# Alias rejection of a charge-sampling mixer

## Problem

A charge-sampling mixer integrates its input current over one full sample period $T=1/f_s$ and delivers one charge sample per period. An interferer lies at $kf_s+d$, where $k$ is a nonzero integer and $d$ is a small offset.

1. Find the charge samples produced by a sinusoidal current.
2. Show that the interferer appears in the samples at the offset $d$.
3. Find its amplitude relative to that of an equally large input applied directly at $d$.
4. Find the smallest alias rejection in a channel of width $B$ centred on zero frequency.
5. Find how the result changes when the integration window is shorter than $T$.
6. Evaluate the results for a narrowband sampler.

## Premises and conventions

- The input current is $i(t)=\mathrm{Re}\,[A\,e^{j2\pi ft}]$ with complex amplitude $A$. The frequency $f$ is nonzero and may carry either sign. A tone with negative $f$ is the same real current as a tone at $|f|$ with amplitude $A^*$.
- Two equal capacitors take turns: one integrates while the other is read and reset. Each capacitor starts its window without charge, receives the whole input current and does not leak. Sample $n$ is therefore
$$q_n=\int_{(n-1)T}^{nT} i(t)\,dt .$$
- The frequency is written as $f=kf_s+d$ with integer $k$ and $0<|d|<f_s/2$. The direct input is the case $k=0$.
- The interferer and the direct input have the same complex amplitude $A$.

The output voltage is $q_n$ divided by the capacitance. This factor is the same for every $f$, so it cancels from all ratios below.

## Solution

### 1. Charge samples

Integration over real time commutes with taking the real part. Hence $q_n=\mathrm{Re}\,Q_n$, with

$$Q_n(f)=A\int_{(n-1)T}^{nT}e^{j2\pi ft}\,dt
=\frac{A}{j2\pi f}\left[e^{j2\pi fnT}-e^{j2\pi f(n-1)T}\right].$$

Taking out the common factor $e^{j2\pi fnT}$ gives

$$Q_n(f)=A\,\frac{1-e^{-j2\pi fT}}{j2\pi f}\,e^{j2\pi fnT}.$$

The identity $|1-e^{-j\theta}|=2|\sin(\theta/2)|$ with $\theta=2\pi fT$ then gives the amplitude of the sample sequence:

$$|Q_n(f)|=|A|\,\frac{|\sin \pi fT|}{\pi|f|}.$$

### 2. Frequency of the alias

Insert $f=kf_s+d$. Since $f_sT=1$ and both $k$ and $n$ are integers,

$$e^{j2\pi fnT}=e^{j2\pi kn}\,e^{j2\pi dnT}=e^{j2\pi dnT},
\qquad
e^{-j2\pi fT}=e^{-j2\pi k}\,e^{-j2\pi dT}=e^{-j2\pi dT}.$$

The samples become

$$Q_n(kf_s+d)=A\,\frac{1-e^{-j2\pi dT}}{j2\pi(kf_s+d)}\,e^{j2\pi dnT}.$$

Their dependence on $n$ is that of a tone at $d$, so the interferer has been converted to the offset $d$.

The first equality uses the spacing of the samples. The second uses the length of the window, which equals that spacing. Together they leave the factor $1/(kf_s+d)$, which comes from the antiderivative of the current, as the sole place where $k$ enters.

### 3. Amplitude relative to a direct input

For the direct input, set $k=0$:

$$Q_n(d)=A\,\frac{1-e^{-j2\pi dT}}{j2\pi d}\,e^{j2\pi dnT}.$$

This is nonzero, because $0<|d|T<1/2$ keeps $e^{-j2\pi dT}$ away from 1. Division is therefore allowed and gives

$$\frac{Q_n(kf_s+d)}{Q_n(d)}=\frac{d}{kf_s+d}.$$

The ratio is real and independent of $n$, so the real samples $q_n$ obey the same relation. The relative alias amplitude is

$$\boxed{\,r=\frac{|d|}{|kf_s+d|}\,}$$

and the alias rejection in decibels is

$$\mathcal R=20\log_{10}\frac{|kf_s+d|}{|d|}.$$

For $k\neq0$ the bound $|d|<f_s/2$ gives $kf_s+d$ the sign of $k$. The alias is thus in phase with the direct response when $k$ and $d$ have equal signs, and inverted when their signs differ.

The case $d=0$ follows directly from the integral. A constant current gives $Q_n=AT$, while a tone at $kf_s$ with $k\ne0$ completes $|k|$ whole cycles in the window and gives zero charge. The ratio is then zero, in agreement with the formula.

### 4. Smallest rejection in the channel

Let the channel be $|d|\le B/2$ with $B<f_s$. For every nonzero integer $k$, the triangle inequality gives

$$|kf_s+d|\ge |k|f_s-|d|\ge f_s-|d|,
\qquad\text{so}\qquad
r\le\frac{|d|}{f_s-|d|}.$$

The right-hand side increases with $|d|$, since its derivative with respect to $|d|$ is $f_s/(f_s-|d|)^2>0$. Its largest value lies at the channel edge:

$$r_{\max}=\frac{B/2}{f_s-B/2}=\frac{B}{2f_s-B}.$$

The bound is reached for $k=1$, $d=-B/2$, which is an interferer at $f_s-B/2$. The choice $k=-1$, $d=+B/2$ describes a real tone at the same positive frequency. The smallest rejection is

$$\mathcal R_{\min}=20\log_{10}\frac{2f_s-B}{B}.$$

### 5. Window shorter than the sample period

Now let the current be diverted from the capacitor during a dead time $t_d$ at the start of each period, with $0\le t_d<T$. The window runs from $nT-\tau$ to $nT$, where $\tau=T-t_d$. The integral of part 1 becomes

$$Q_n(f)=A\,\frac{1-e^{-j2\pi f\tau}}{j2\pi f}\,e^{j2\pi fnT}.$$

The last factor still places the alias at $d$. The numerator, however, now contains $f\tau=k\tau/T+d\tau$, in which $k\tau/T$ need not be an integer. Taking magnitudes as in part 1 gives the relative amplitude

$$r_\tau=\frac{|d|}{|kf_s+d|}\,\left|\frac{\sin[\pi(kf_s+d)\tau]}{\sin(\pi d\tau)}\right|.$$

For $\tau=T$ the two sines have equal magnitude and the boxed result returns.

For $d\to0$, use $\sin(\pi d\tau)/d\to\pi\tau$ and $|\sin(\pi k\tau/T)|=|\sin(\pi kt_d/T)|$:

$$r_\tau\to\frac{|\sin(\pi kt_d/T)|}{\pi|k|(1-t_d/T)}.$$

This limit is positive for $0<|k|t_d<T$. The null at $kf_s$ is then lost, and narrowing the channel no longer drives the alias amplitude to zero.

### 6. Numerical illustration

A narrowband sampler runs at 50 MS/s, so $T$ = 20 ns. Its channel is 10 kHz wide and centred on zero frequency, which puts the channel edge at $|d|$ = 5 kHz.

**Least favourable interferer.** By part 4 it lies at $f_s-B/2$ = 49.995 MHz. Its relative alias amplitude and rejection are

- $r_{\max}$ = 1.0001 × 10⁻⁴
- $\mathcal R_{\min}$ = 80.00 dB

**Charge amplitudes.** Let both tones have a current amplitude of 1 µA. The amplitude formula of part 1, divided by the elementary charge, gives

| Input tone | Charge amplitude in elementary charges |
|---|---|
| direct, at the channel edge | 1.248 × 10⁵ |
| interferer, at $f_s-B/2$ | 12.48 |

The quotient of the two entries is $r_{\max}$.

**Effect of a dead time.** With an assumed dead time of 0.2 ns per period, the formula of part 5 gives for the same interferer

- $r_\tau$ = 0.0102
- a rejection of 39.83 dB

In this model the dead time costs 40.17 dB of alias rejection. The rejection of 80.00 dB therefore rests on the premise that the current is integrated over the full sample period.

Channel width $B$ is varied in the figure at a fixed sample rate of 50 MS/s, and the curves show the rejection of an interferer at $f_s-B/2$ for the full window and for dead times of 0.02 ns and 0.2 ns. With the full window the rejection keeps rising as the channel narrows. With a dead time it levels off, and the longer dead time gives the lower plateau.

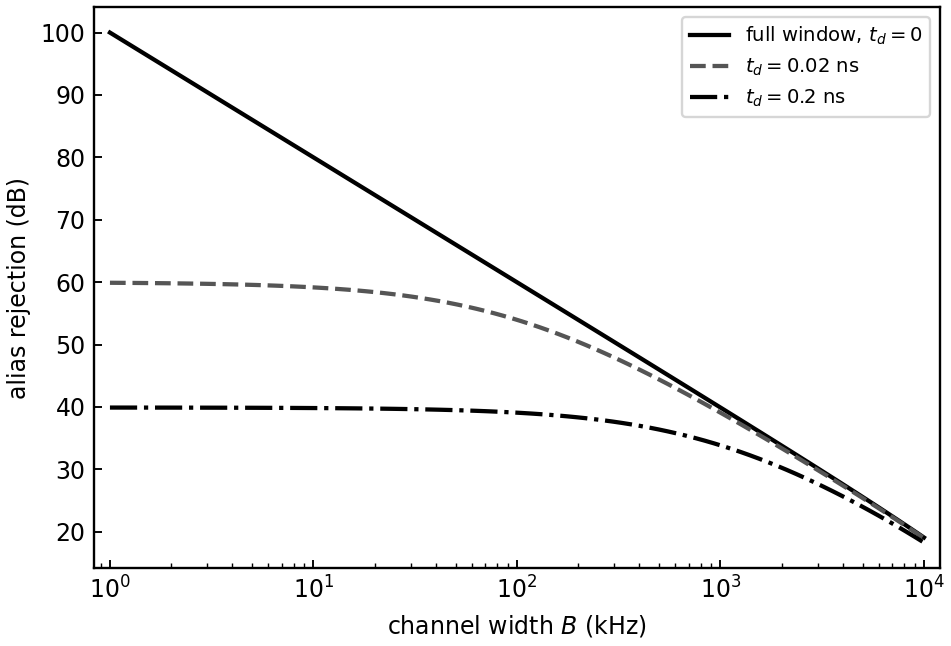

